\section{Premises and conventions}

A carrier in a band is described by its energy and by the rate at which scattering removes it from its state. Given the bare band energy, both follow from one complex function, the self-energy $\Sigma$. The derivation below obtains $\Sigma$ for electrons scattered by fluctuations whose spectrum has no energy scale of its own apart from the temperature and an upper cutoff.

Units are $\hbar=k_B=1$ until the last section. Energies are measured from the chemical potential, so occupied states at zero temperature have $\omega<0$. The retarded propagator and the spectral function are
\begin{equation}
G(\xi,\omega)=\frac{1}{\omega-\xi-\Sigma(\omega)},\qquad A(\xi,\omega)=-\frac1\pi\,\mathrm{Im}\,G(\xi,\omega),
\label{G}
\end{equation}
where $\xi$ is the bare band energy. With this sign convention $\Gamma(\omega)\equiv-\mathrm{Im}\,\Sigma(\omega)\ge 0$. The premises are these.

\begin{enumerate}
\item The bare band has a constant density of states $N_0$ per spin between $-D$ and $D$, and $D\to\infty$ symmetrically.
\item $\Sigma$ is given by the one-loop diagram: the electron emits and reabsorbs one fluctuation with coupling $g$. Vertex corrections are omitted.
\item The retarded fluctuation propagator $P$ does not depend on momentum. Its spectrum is $\mathrm{Im}\,P(\nu)=-\pi B_0\,b(\nu)$ with
\begin{equation}
b(\nu)=\begin{cases}\nu/T, & |\nu|<T,\\ \mathrm{sgn}\,\nu, & T<|\nu|<\omega_c,\\ 0, & |\nu|>\omega_c.\end{cases}
\label{b}
\end{equation}
\item Low-energy results are limits in which $\omega_c$ is much larger than $T$ and $|\omega|$.
\end{enumerate}

The dimensionless coupling is $\lambda=2g^2N_0B_0$.

\section{The one-loop self-energy}

Let $\nu_m=2\pi mT$ be the bosonic and $\omega_n=(2n+1)\pi T$ the fermionic Matsubara frequencies. The one-loop term is
\begin{equation}
\Sigma(i\omega_n)=-g^2\,T\sum_m P(i\nu_m)\,N_0\!\int\! d\xi\,G(\xi,i\omega_n-i\nu_m).
\label{loop}
\end{equation}
The momentum sum has become an integral over $\xi$ because $P$ does not depend on momentum. For the same reason $\Sigma$ does not depend on momentum.

Insert the spectral representations
\begin{equation}
P(i\nu_m)=B_0\!\int\! d\nu\,\frac{b(\nu)}{i\nu_m-\nu},\qquad
G(\xi,i\omega_n)=\int\! d\varepsilon\,\frac{A(\xi,\varepsilon)}{i\omega_n-\varepsilon}.
\end{equation}
At fixed $\varepsilon$, $A(\xi,\varepsilon)$ is a normalised Lorentzian in $\xi$, because $\Sigma$ is independent of $\xi$. Hence $\int d\xi\,A=1$, and the dressed propagator gives the same result as the bare one. The frequency sum that remains splits into partial fractions:
\begin{equation}
\frac{1}{(i\nu_m-\nu)(i\omega_n-i\nu_m-\varepsilon)}
=\frac{1}{i\omega_n-\nu-\varepsilon}\left[\frac{1}{i\nu_m-\nu}+\frac{1}{i\omega_n-i\nu_m-\varepsilon}\right].
\end{equation}
Summed symmetrically, the two terms give
\begin{equation}
T\sum_m\frac{1}{i\nu_m-\nu}=-\frac12\coth\frac{\nu}{2T},\qquad
T\sum_n\frac{1}{i\omega_n-\varepsilon}=-\frac12\tanh\frac{\varepsilon}{2T}.
\label{sums}
\end{equation}
The difference $i\omega_n-i\nu_m$ runs over all fermionic frequencies, so the second sum applies to the second term. The shift of its summation limits adds a fixed number of terms at the edges, and these tend to zero. With $i\omega_n\to z$ the result is
\begin{equation}
\Sigma(z)=\frac{\lambda}{2}\int\! d\nu\,b(\nu)\int\! d\varepsilon\;
\frac{\frac12\left[\coth\frac{\nu}{2T}+\tanh\frac{\varepsilon}{2T}\right]}{z-\nu-\varepsilon}.
\label{master}
\end{equation}

\section{Imaginary part: the scattering rate}

Set $z=\omega+i0$. Since $\mathrm{Im}\,(x+i0)^{-1}=-\pi\delta(x)$, the $\varepsilon$ integral selects $\varepsilon=\omega-\nu$:
\begin{equation}
\Gamma(\omega)=\frac{\pi\lambda}{2}\int\! d\nu\,b(\nu)\,\frac12\left[\coth\frac{\nu}{2T}+\tanh\frac{\omega-\nu}{2T}\right].
\label{gam}
\end{equation}

\textbf{Zero temperature.} For $\omega>0$ the half-sum of the two functions is 1 for $0<\nu<\omega$ and 0 elsewhere. For $\omega<0$ it is $-1$ for $\omega<\nu<0$ and 0 elsewhere. Since $b(\nu)=\mathrm{sgn}\,\nu$ for $|\nu|<\omega_c$ and $b=0$ for $|\nu|>\omega_c$, both signs of $\omega$ give
\begin{equation}
\Gamma(\omega)=\frac{\pi\lambda}{2}\min(|\omega|,\omega_c).
\label{gam0}
\end{equation}
For $|\omega|<\omega_c$ the rate is linear in energy because the spectral weight of the fluctuations available for emission, $\int_0^{|\omega|}b\,d\nu$, equals $|\omega|$.

\textbf{Finite temperature.} Put $u=\omega/T$, $x=\nu/T$ and let $\omega_c/T\to\infty$. Then
\begin{equation}
\Gamma=\frac{\pi\lambda}{2}\,y,\qquad y=T\,\Phi(u),
\label{ydef}
\end{equation}
\begin{equation}
\Phi(u)=\int_0^\infty\! dx\,b(x)\left[\coth\frac x2-\frac12\tanh\frac{u+x}{2}+\frac12\tanh\frac{u-x}{2}\right],
\label{Phi}
\end{equation}
where $b(x)=\min(x,1)$ and the halves $x>0$ and $x<0$ have been combined with the help of $b(-x)=-b(x)$. The bracket decays exponentially at large $x$, so the limit exists. At $u=0$ the identity $\coth(x/2)-\tanh(x/2)=2/\sinh x$ gives
\begin{equation}
\kappa\equiv\Phi(0)=2\left[\int_0^1\!\frac{x\,dx}{\sinh x}+\ln\coth\frac12\right],
\label{kappa}
\end{equation}
which evaluates to $\kappa=$ 3.440. Thermal scattering at the Fermi level therefore has the rate $\Gamma=(\pi/2)\lambda\kappa T$.

For the dependence on $u$, differentiate twice. The second derivative moves onto $b$, whose slope is 1 for $|x|<1$ and 0 outside. Integrating back with $\Phi'(0)=0$, since $\Phi$ is even, gives
\begin{equation}
\Phi'(u)=\ln\frac{\cosh\frac{u+1}{2}}{\cosh\frac{u-1}{2}},\qquad
\Phi(u)=\kappa+\int_0^u\!dt\,\ln\frac{\cosh\frac{t+1}{2}}{\cosh\frac{t-1}{2}}.
\label{closed}
\end{equation}
For $u>0$ the ratio of hyperbolic cosines lies between 1 and $e$, so $0<\Phi'<1$. Consequently $\kappa\le\Phi(u)\le\kappa+|u|$.

A second lower bound follows from equation (\ref{Phi}). For $x>0$, $b(x)\coth(x/2)\ge1$, and $b(x)\le1$ multiplies the remaining two terms, whose sum is negative. Replacing the first product by 1 and the second factor $b$ by 1 therefore lowers the integral:
\begin{equation}
\Phi(u)\ge\ln(1+e^{-u})+\ln(1+e^{u})=2\ln\left(2\cosh\frac u2\right)\ge|u|.
\end{equation}
Together the bounds read
\begin{equation}
\max(|\omega|,\kappa T)\;\le\;y\;\le\;|\omega|+\kappa T\;\le\;2\max(|\omega|,\kappa T).
\label{bounds}
\end{equation}
Thus $y$ is the larger of $|\omega|$ and $\kappa T$ up to a factor between 1 and 2. This gives a definite meaning to the shorthand $y\sim\max(|\omega|,T)$.

The ratio $y/T=\Phi(\omega/T)$ is plotted against $|\omega|/T$ in the limit $\omega_c/T\to\infty$, together with its lower bound $\max(|\omega|/T,\kappa)$ and its upper bound $|\omega|/T+\kappa$. All three curves start at $\kappa$. The lower bound has a kink at $|\omega|=\kappa T$, whereas $\Phi$ passes smoothly from a flat start to a rise of unit slope between the two bounds.

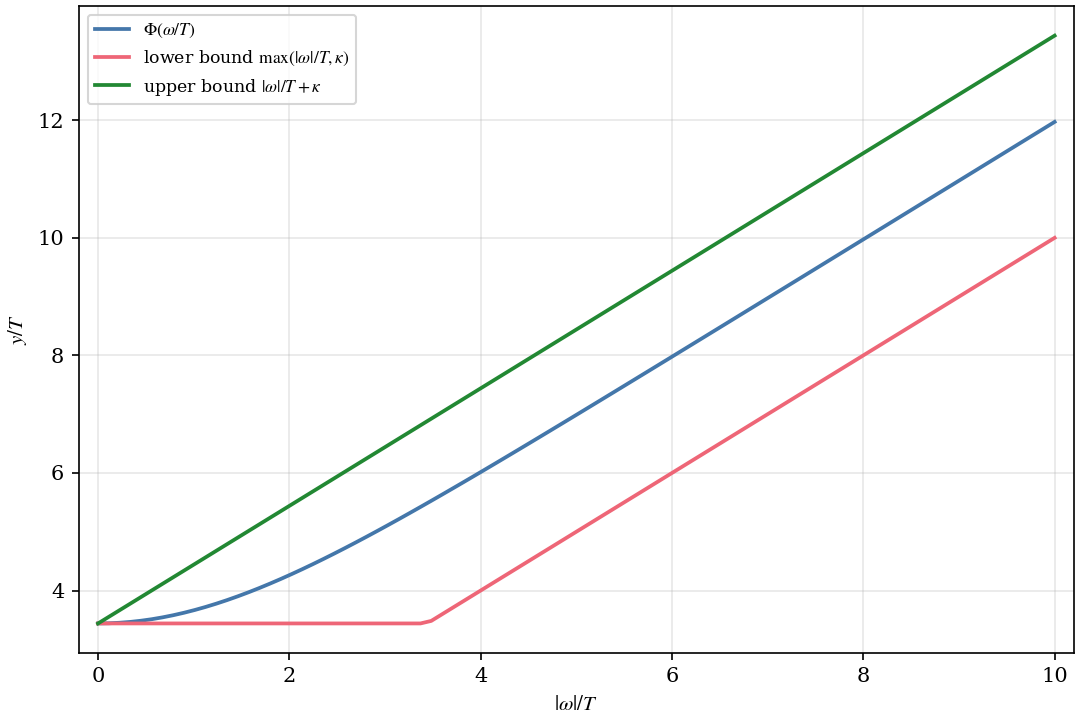

\section{Real part: the logarithm}

The real part of equation (\ref{master}) at $z=\omega+i0$ is a principal value. Write $s=\omega-\nu$. The $\coth$ term contains $\mathrm{P}\!\int_{-D}^{D}d\varepsilon/(s-\varepsilon)=\ln|(D+s)/(D-s)|$, which vanishes as $D\to\infty$. For the $\tanh$ term, equation (\ref{sums}) gives
\begin{equation}
\frac12\tanh\frac{\varepsilon}{2T}=T\sum_n\frac{\varepsilon}{\omega_n^2+\varepsilon^2},\qquad
\mathrm{P}\!\!\int\! d\varepsilon\,\frac{\varepsilon}{(\omega_n^2+\varepsilon^2)(s-\varepsilon)}=-\frac{\pi|\omega_n|}{\omega_n^2+s^2}.
\end{equation}
The integral follows from partial fractions, in which the odd terms cancel. Subtract the value at $s=0$ to make the sum over $n$ converge. The subtracted constant contributes nothing, because $b$ is odd. With $\sigma=s/(2\pi T)$ and the digamma function $\psi$,
\begin{equation}
\sum_{n\ge0}\left[\frac{1}{n+\frac12}-\mathrm{Re}\,\frac{1}{n+\frac12+i\sigma}\right]
=\mathrm{Re}\,\psi\!\left(\tfrac12+i\sigma\right)-\psi\!\left(\tfrac12\right).
\end{equation}
Therefore
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)=\frac\lambda2\int\! d\nu\,b(\nu)\,\rho\!\left(\frac{\omega-\nu}{T}\right),\qquad
\rho(x)=\mathrm{Re}\,\psi\!\left(\frac12+\frac{ix}{2\pi}\right).
\label{real}
\end{equation}

\textbf{Zero temperature.} For large $|x|$, $\rho(x)\to\ln|x/2\pi|$. The constants cancel again, and the elementary integral of the logarithm gives
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)=-\frac\lambda2\left[\omega\ln\left|\frac{\omega_c^2-\omega^2}{\omega^2}\right|+\omega_c\ln\left|\frac{\omega_c+\omega}{\omega_c-\omega}\right|\right].
\label{re0}
\end{equation}
For $|\omega|\ll\omega_c$ the second logarithm tends to $2\omega/\omega_c$, so
\begin{equation}
\mathrm{Re}\,\Sigma(\omega)\to\lambda\omega\left[\ln\frac{|\omega|}{\omega_c}-1\right].
\label{re0low}
\end{equation}

\textbf{Finite temperature, $\omega\to0$.} Differentiate equation (\ref{real}) with respect to $\omega$ and integrate by parts in $\nu$. The steps of $b$ at $\pm\omega_c$ and its slope $1/T$ on $|\nu|<T$ give
\begin{equation}
\left.\frac{\partial\,\mathrm{Re}\,\Sigma}{\partial\omega}\right|_{0}
=-\lambda\left[\rho\!\left(\frac{\omega_c}{T}\right)-\int_0^1\!dx\,\rho(x)\right]
\to-\lambda\left[\ln\frac{\omega_c}{T}+c_T\right].
\label{slope}
\end{equation}
Since $\psi$ is the derivative of $\ln\Gamma_{\rm E}$, where $\Gamma_{\rm E}$ is Euler's gamma function, the constant is
\begin{equation}
c_T=-\ln2\pi-2\pi\,\mathrm{Im}\ln\Gamma_{\rm E}\!\left(\frac12+\frac{i}{2\pi}\right),
\end{equation}
with the value $c_T=$ 0.0584.

\textbf{One formula for both regimes.} As $\omega_c/T\to\infty$, the quantity $\mathrm{Re}\,\Sigma/(\lambda\omega)+\ln(\omega_c/T)$ tends to a continuous function $h(u)$, because $\rho(u-x)-\rho(u+x)\to-2u/x$ at large $x$ produces the logarithm and the rest converges. Equation (\ref{slope}) gives $h(0)=-c_T$. Equation (\ref{re0low}) gives $h(u)-\ln|u|\to-1$ for $|u|\to\infty$. Since $\Phi(u)/|u|\to1$ in that limit, the difference $h-\ln\Phi$ is continuous with finite limits, hence bounded. Thus
\begin{equation}
\Sigma(\omega,T)=\lambda\left[\omega\ln\frac{y}{\omega_c}+\omega\,r(\omega/T)-i\frac\pi2\,y\right],\qquad r\ \text{bounded}.
\label{mfl}
\end{equation}
This is the marginal Fermi liquid self-energy. To leading logarithmic order $r$ drops out, since $\ln(\omega_c/y)$ grows without bound as $\omega$ and $T$ go to zero. At that order it also makes no difference whether the logarithm contains $y$ or $\max(|\omega|,T)$.

\section{Consequences}

\subsection{Quasiparticle weight}

Define $Z=(1-\partial\,\mathrm{Re}\,\Sigma/\partial\omega)^{-1}$. Differentiating equation (\ref{re0}) for $|\omega|<\omega_c$ gives
\begin{equation}
Z(\omega)=\frac{1}{1+\frac\lambda2\ln\frac{\omega_c^2-\omega^2}{\omega^2}}
\to\frac{1}{1+\lambda\ln(\omega_c/|\omega|)}\qquad(T=0).
\label{Z}
\end{equation}
The $-1$ in equation (\ref{re0low}) has cancelled against the derivative of the logarithm. At the Fermi level and finite temperature, equation (\ref{slope}) gives
\begin{equation}
Z(0,T)=\frac{1}{1+\lambda\left[\ln(\omega_c/T)+c_T\right]}.
\label{ZT}
\end{equation}
Both regimes are summarised by $Z\simeq1/[1+\lambda\ln(\omega_c/y)]$ to leading logarithmic order, and $Z\to0$ as $y\to0$.

At zero temperature and low energy, the ratio of width to energy behaves as
\begin{equation}
\frac{\Gamma(\omega)}{|\omega-\mathrm{Re}\,\Sigma(\omega)|}\to\frac{\pi\lambda/2}{1+\lambda\left[\ln(\omega_c/|\omega|)+1\right]}.
\end{equation}
It vanishes at the Fermi level, but as an inverse logarithm. A rate $\Gamma\propto\omega^2$ with finite $Z$ would make it vanish linearly in $|\omega|$.

\subsection{Specific heat}

This subsection needs one further premise: the electronic heat is that of independent fermion levels whose energies solve $\xi=\omega-\mathrm{Re}\,\Sigma(\omega)$ with the zero-temperature $\Sigma$. No separate heat is assigned to the fluctuations. The level density for both spins is then $2N_0\,d\xi/d\omega=2N_0/Z(\omega)$. With $f$ the Fermi function, $C=\int d\omega\,(2N_0/Z)\,\omega\,\partial f/\partial T$. Substituting $x=\omega/T$,
\begin{equation}
\frac CT=2N_0\int_{-\infty}^{\infty}\!dx\,\frac{x^2}{4\cosh^2(x/2)}\left[1+\lambda\ln\frac{\omega_c}{T|x|}\right].
\end{equation}
The weight integrates to $\pi^2/3$, hence
\begin{equation}
\frac CT=\frac{2\pi^2}{3}N_0\left[1+\lambda\left(\ln\frac{\omega_c}{T}-a\right)\right],\quad
a=\frac{3}{\pi^2}\int_{-\infty}^{\infty}\!dx\,\frac{x^2\ln|x|}{4\cosh^2(x/2)},
\end{equation}
with $a=$ 1.05. The ratio $C/T$ grows as $\ln(\omega_c/T)$ on cooling, whereas $\lambda=0$ makes it constant.

\subsection{Momentum distribution}

At $T=0$ the occupation is $n(\xi)=\int_{-\infty}^0 d\omega\,A(\xi,\omega)$. Applying the second sum in equation (\ref{sums}) to the spectral representation of $G$ gives $T\sum_nG(\xi,i\omega_n)=n(\xi)-\frac12$, which becomes an integral along the imaginary axis as $T\to0$.

On that axis, equation (\ref{master}) reads $\Sigma(i\omega)=\frac1\pi\int dx\,\Gamma(x)/(i\omega-x)$ with $x=\nu+\varepsilon$. Since $\Gamma$ is even, equation (\ref{gam0}) yields
\begin{equation}
\Sigma(i\omega)=-i\lambda\omega\,q(\omega),\qquad
q(\omega)=\frac12\ln\left(1+\frac{\omega_c^2}{\omega^2}\right)+\frac{\omega_c}{\omega}\arctan\frac{\omega}{\omega_c}.
\end{equation}
The part of $G$ odd in $\omega$ integrates to zero, and the even part gives
\begin{equation}
n(\xi)=\frac12-\frac{1}{\pi}\int_0^\infty\!d\omega\,\frac{\xi}{\omega^2[1+\lambda q(\omega)]^2+\xi^2}.
\label{nk}
\end{equation}
Take $\xi>0$ and split the integral at some $\eta>0$. Above $\eta$ the integrand is below $\xi/\omega^2$. Below $\eta$ use $q(\omega)\ge q(\eta)$, since $q$ decreases with $\omega$, and extend the range to infinity. Then
\begin{equation}
0\le\frac12-n(\xi)\le\frac{1}{2[1+\lambda q(\eta)]}+\frac{\xi}{\pi\eta}.
\end{equation}
Let $\xi\to0$ first and $\eta\to0$ afterwards. Because $q(\eta)\to\infty$, the right side vanishes. Equation (\ref{nk}) also gives $n(-\xi)=1-n(\xi)$, so both one-sided limits equal $\frac12$, and $n$ has no jump at the Fermi level.

\section{Illustration: linewidth on a nodal cut}

Angle-resolved photoemission (ARPES) measures photoelectron intensity as a function of energy and momentum. The setting is a nodal cut of optimally doped Bi$_2$Sr$_2$CaCu$_2$O$_{8+\delta}$, represented here by a model. In the model no gap opens on the cut, the bare dispersion is $\xi=\hbar v(k-k_F)$, and the intensity is $A(\xi,\omega)f(\omega)$ times a factor independent of $k$. Instrumental broadening is set to zero. All material parameters below are assumed, so the results belong to the model and not to the compound.

At fixed $\omega$, $f$ is constant and equation (\ref{G}) is a Lorentzian in $k$. Its half width in $\xi$ is $\Gamma$, so its full width at half maximum is
\begin{equation}
\Delta k=\frac{2\Gamma}{\hbar v}=\frac{\pi\lambda\,y}{\hbar v},\qquad y=k_BT\,\Phi\!\left(\frac{\omega}{k_BT}\right).
\label{dk}
\end{equation}

The assumed parameters are $\lambda=$ 0.4, $\omega_c=$ 0.5 eV and $\hbar v=$ 4 eV\,\AA. The given conditions are a temperature of 100 K and a binding energy $|\omega|=$ 50 meV.

\begin{enumerate}
\item The thermal energy is $k_BT=$ 8.62 meV, so $|u|=$ 5.80.
\item Equation (\ref{closed}) gives $\Phi=$ 7.78 and $y=$ 67.1 meV. The bounds in equation (\ref{bounds}) are 50 meV and 79.6 meV, and $y$ lies between them.
\item The scattering rate is $\Gamma=(\pi/2)\lambda y=$ 42.1 meV.
\item Equation (\ref{dk}) gives the linewidth $\Delta k=$ 0.0211 \AA$^{-1}$.
\item At the Fermi level $y=\kappa k_BT=$ 29.6 meV, and the linewidth is 0.00931 \AA$^{-1}$.
\item Equation (\ref{ZT}), with $T$ replaced by $k_BT$, gives $Z=$ 0.378 at the Fermi level.
\end{enumerate}

The line at the chosen binding energy is broader than at the Fermi level by a factor of 2.26. This factor equals $\Phi(u)/\kappa$: it depends on $|\omega|/k_BT$ and is independent of the assumed $\lambda$ and $\hbar v$.